Dipole-exchange spin waves in an in-plane magnetised film: the lowest unpinned mode

Conventions
SI units. The film fills −d/2 < z < d/2 and is infinite in x and y. The static magnetisation M_s and the applied field H point along +x. The wave vector lies in the plane at angle φ to x: k = k(cos φ, sin φ, 0), k > 0. Small quantities vary as exp[i(k·r − ωt)].
γ > 0, ω_H = γμ₀H > 0, ω_M = γμ₀M_s, l² = A/(μ₀M_s²/2) with exchange stiffness A > 0.

Premises
No anisotropy in the volume or at the surfaces, linear response, magnetostatic fields (∇×h = 0). Damping is zero until Problem 6.

PROBLEM 1. From the torque equation to two amplitudes
Linearise dM/dt = −γμ₀ M×H_eff and reduce it to the thickness-uniform mode.

Solution
Write M = (M_s, m_y, m_z) and H_eff = (H, h_y, h_z), with m and h small. A small h_x enters the torque at second order and drops out. To first order

(M×H_eff)_y = H m_z − M_s h_z
(M×H_eff)_z = M_s h_y − H m_y

so that

dm_y/dt = −ω_H m_z + ω_M h_z
dm_z/dt = +ω_H m_y − ω_M h_y.

The exchange field is l²∇²m. Without surface anisotropy the boundary condition is ∂m/∂z = 0 at z = ±d/2 (unpinned spins). The functions that obey it are

f_0 = 1,  f_n = √2 cos[nπ(z/d + 1/2)],  n = 1, 2, …

They are orthonormal under the thickness average. On f_n the exchange field is −l²[k² + (nπ/d)²]m; on f_0 it is −l²k² m.

Diagonal approximation: average the equations over the thickness, and in the averaged dipolar field keep the part produced by the n = 0 amplitude. Write that part as

⟨h_y⟩ = −N_yy m_y − N_yz m_z
⟨h_z⟩ = −N_zy m_y − N_zz m_z.

With ω_k = ω_H + ω_M l²k² this gives

dm_y/dt = −(ω_k + ω_M N_zz) m_z − ω_M N_zy m_y
dm_z/dt = +(ω_k + ω_M N_yy) m_y + ω_M N_yz m_z.

What remains is the four numbers N.

PROBLEM 2. Dipolar field of a uniform profile
Find N_yy, N_zz, N_yz and N_zy for m independent of z.

Solution
Set h = −∇ψ. Then ∇·(h + m) = 0 gives ∇²ψ = −ρ with volume charge ρ = −∇·m. The surfaces carry the charge σ = m·n, n being the outward normal.

Building block: a charged sheet σ exp(ik·r) at height z'. Off the sheet ∇²ψ = 0, so ψ falls as exp(−k|z − z'|). The jump of −∂ψ/∂z across the sheet equals σ. Hence

ψ = σ exp(−k|z − z'|)/(2k).

(a) Out-of-plane part. The charges are +m_z on top and −m_z at the bottom. Inside the film

ψ = (m_z/k) e^(−kd/2) sinh kz
h_z = −m_z e^(−kd/2) cosh kz.

The thickness average gives

N_zz = (1 − e^(−kd))/(kd).

(b) In-plane part. Now ρ = −ik sin φ m_y throughout the film. Adding up sheets,

ψ = (ρ/k²)[1 − e^(−kd/2) cosh kz]
h_y = −ik sin φ ψ = −m_y sin²φ [1 − e^(−kd/2) cosh kz].

The average of the bracket is

P = 1 − (1 − e^(−kd))/(kd),

so N_yy = P sin²φ and N_zz = 1 − P.

(c) Cross terms. The h_y made by m_z and the h_z made by m_y are both proportional to sinh kz. This is odd in z and averages to zero: N_yz = N_zy = 0.

Behaviour of P. With q = kd,

1 − P = ∫₀¹ e^(−qs) ds.

The integral falls steadily from 1 at q = 0 to 0 at q → ∞. Hence P rises from 0 to 1. Increasing k moves dipolar stiffness from the out-of-plane component to the in-plane one, and the in-plane share carries the factor sin²φ.

PROBLEM 3. The dispersion relation
Combine the two results and check the limits.

Solution
For the time factor exp(−iωt),

−iω m_y = −[ω_k + ω_M(1 − P)] m_z
−iω m_z = [ω_k + ω_M P sin²φ] m_y.

A nonzero solution requires

ω² = [ω_k + ω_M(1 − P)] [ω_k + ω_M P sin²φ].   (KS)

This is the Kalinikos–Slavin dispersion of the lowest unpinned mode in the diagonal approximation. Multiplying out gives the equivalent form

ω² = ω_k(ω_k + ω_M F)
F = 1 − P cos²φ + (ω_M/ω_k) P(1 − P) sin²φ.

Limits
• k → 0: P → 0 and ω² → ω₀² = ω_H(ω_H + ω_M) for every φ. This is Kittel's formula for uniform precession in an in-plane film.
• kd → ∞ at fixed k (thick film): P → 1 and ω² → ω_k(ω_k + ω_M sin²φ), the bulk spin wave at angle φ to the magnetisation.

Direction. At fixed k the second factor of (KS) grows with sin²φ and the first does not depend on φ. So for each k the lowest frequency belongs to φ = 0.

PROBLEM 4. The minimum at finite k
Show that for φ = 0 the frequency has a minimum at some k > 0. For which other angles does the same argument work?

Solution
For small kd, P = kd/2 + O(k²d²). Exchange enters at order k². Therefore

d(ω²)/dk at k = 0 equals (ω_M d/2)[(ω_H + ω_M) sin²φ − ω_H].

At φ = 0 this is −ω_H ω_M d/2 < 0: the frequency first falls. For k → ∞ the exchange term makes ω grow without bound. A continuous function that starts downward and ends upward has its lowest value at a finite k > 0.

The same argument holds whenever the initial slope is negative:

sin²φ < sin²φ_c = ω_H/(ω_H + ω_M).

Position. Use the scaled quantities

q = kd,  η = ω_H/ω_M,  λ = l²/d²
a(q) = η + λq²,  g(q) = 1 − P = (1 − e^(−q))/q.

At φ = 0, (ω/ω_M)² = a(a + g). Setting the derivative to zero gives

2λq(2a + g) + a g' = 0,  g' = [(1 + q)e^(−q) − 1]/q².   (min)

The first term is exchange, pushing the frequency up. The second is the loss of out-of-plane dipolar stiffness, pulling it down.

Two consequences
• By the direction argument of Problem 3, the lowest point on the φ = 0 line is the lowest point over the whole plane of wave vectors.
• The frequency drops below ω₀ and later exceeds it. By continuity there is a k* > 0 with ω(k*) = ω₀ at φ = 0: uniform precession is degenerate with a wave of finite k.

PROBLEM 5. What the diagonal approximation drops at φ = 0
Add the first higher thickness mode that couples to n = 0 and find the corrected frequency.

Solution
At φ = 0 there is no volume charge from m_y, so the dynamic dipolar field comes from m_z. The uniform m_z produces h_z ∝ cosh kz, which is even in z. It therefore has no overlap with odd n, and the first partner is n = 2.

Overlap of the field with f_2:

N_02 = √2 r g,  r = q²/(q² + 4π²).

Self-term of this partner. A profile m_z(z) gives

h_z(z) = −m_z(z) + (k/2) ∫ e^(−k|z − z'|) m_z(z') dz',

the integral running over the thickness. Put m_z = f_2 and call the second term u. It satisfies u'' − k²u = −k² f_2, with u' = −ku at the top surface and the mirror condition at the bottom. The solution is

u = r f_2 − √2 r e^(−kd/2) cosh kz.

Projecting on f_2,

N_22 = 1 − r + 2r²g.

In units of ω_M, let a_0 = a and a_2 = a + 4π²λ. The amplitude equations for the two modes are

−iω m_y,n = −a_n m_z,n − Σ_j N_nj m_z,j
−iω m_z,n = a_n m_y,n,

with N_00 = g. Eliminate m_z and rescale m_y,n by √a_n. Then ω² is an eigenvalue of the symmetric matrix with elements

S_00 = a_0(a_0 + g)
S_22 = a_2(a_2 + N_22)
S_02 = √(a_0 a_2) N_02.

Its lower eigenvalue is

ω_−² = (S_00 + S_22)/2 − √[(S_22 − S_00)²/4 + S_02²].

S_00 is the diagonal result (KS). Since N_02 ≠ 0 for q > 0, the coupling lowers the frequency below it when S_00 < S_22. That inequality holds for 0 < q ≤ 2π²: a_2 > a_0 and, as shown next, a_2 N_22 > a_0 g.

To see the latter, note that N_22 > 1 − r = 4π²/(q² + 4π²), while g < 1 and a_0 = η + λq². Then a_2(1 − r) exceeds a_0 g if (1 − r) ≥ g. From (1 − e^(−q))/(1 + e^(−q)) = tanh(q/2) < q/2 follows g < 1/(1 + q/2). Cross-multiplying, (1 − r) ≥ g holds if 4π²(1 + q/2) ≥ q² + 4π², that is, if q ≤ 2π². This covers the value of q at which the correction is evaluated in Problem 7.

PROBLEM 6. Gilbert damping
Add the torque (α/M_s) M×dM/dt and find the decay rate of the n = 0 mode.

Solution
Abbreviate X = ω_k + ω_M P sin²φ and Y = ω_k + ω_M(1 − P), so that ω² = XY without damping. The new torque adds −α dm_z/dt to the first equation and +α dm_y/dt to the second. In the frequency domain this replaces X by X − iαω and Y by Y − iαω:

ω² = (X − iαω)(Y − iαω).

This is a quadratic equation in ω. If 4XY(1 + α²) > α²(X + Y)², the mode oscillates, and its amplitude decays as exp(−Γt) with

Γ = α(X + Y)/[2(1 + α²)]
X + Y = 2ω_k + ω_M(1 − P cos²φ).

The real part of ω differs from √(XY) at order α². The frequencies below are √(XY).

At φ = 0 dipolar effects reduce Γ as k grows, through P, and exchange increases it, through ω_k.

PROBLEM 7. A model ferromagnetic metal film
A film of thickness 50 nm sits in an in-plane field μ₀H = 50 mT. The model represents it by assumed parameters:

μ₀M_s = 2.4 T
A = 2.5 × 10⁻¹¹ J/m
g-factor g_L = 2.1, with γ = g_L μ_B/ħ
α = 0.001

Find the frequency minimum for φ = 0, the wave degenerate with uniform precession, the angle φ_c, the correction from n = 2, and the lifetimes. The results belong to this model.

Solution
Step 1, scales.
ω_M/2π = 70.5 GHz
η = 0.0208
l = 3.30 nm
λ = 0.00436

Step 2, uniform precession.
ω₀/2π = (ω_M/2π)√[η(1 + η)] = 10.3 GHz.

Step 3, the minimum. Solving (min) numerically gives

q = kd = 1.13
k_min = 0.0227 nm⁻¹
wavelength 2π/k_min = 277 nm.

There a = 0.0264 and g = 0.598, so

ω_min/2π = (ω_M/2π)√[a(a + g)] = 9.07 GHz.

The minimum lies 11.9 % below uniform precession. The group velocity vanishes there: dω/dk = 0 by construction, and ∂ω/∂φ = 0 because φ enters through sin²φ.

Step 4, the degenerate wave. Solving a(a + g) = η(1 + η) for q > 0 gives kd = 2.76, a wavelength of 114 nm in the diagonal approximation.

Step 5, the angle. φ_c = arcsin √[η/(1 + η)] = 8.21°. Waves within this angle of the magnetisation axis start with a falling frequency, so each such direction has its own minimum at finite k.

Step 5 is illustrated by the diagonal dispersion (KS) plotted against kd for four angles φ, with d = 50 nm, μ₀H = 50 mT and the assumed material parameters held fixed. For φ = 0 and φ_c/2 the frequency first falls below uniform precession and later crosses it again; at φ_c it starts level, and at 2φ_c it rises from the start.

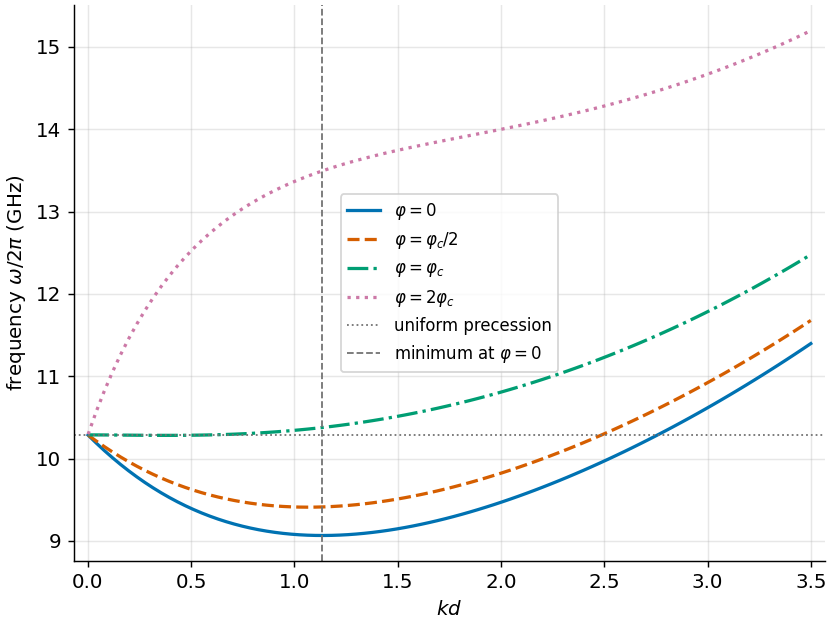

Step 6, the dropped coupling. At k_min,

N_02 = 0.0267
S_00 = 0.0165
S_22 = 0.232
S_02 = 0.00194.

The lower eigenvalue puts the frequency 0.053 % below the diagonal value. This shift is smaller than the depth of the minimum found in Step 3.

Step 7, lifetimes. With τ = 1/Γ for the amplitude,

uniform precession: τ = 4.33 ns
wave at the minimum: τ = 6.93 ns.

The wave at the minimum lives longer: the fall of 1 − P outweighs the exchange increase of ω_k. Within τ it completes 62.8 periods.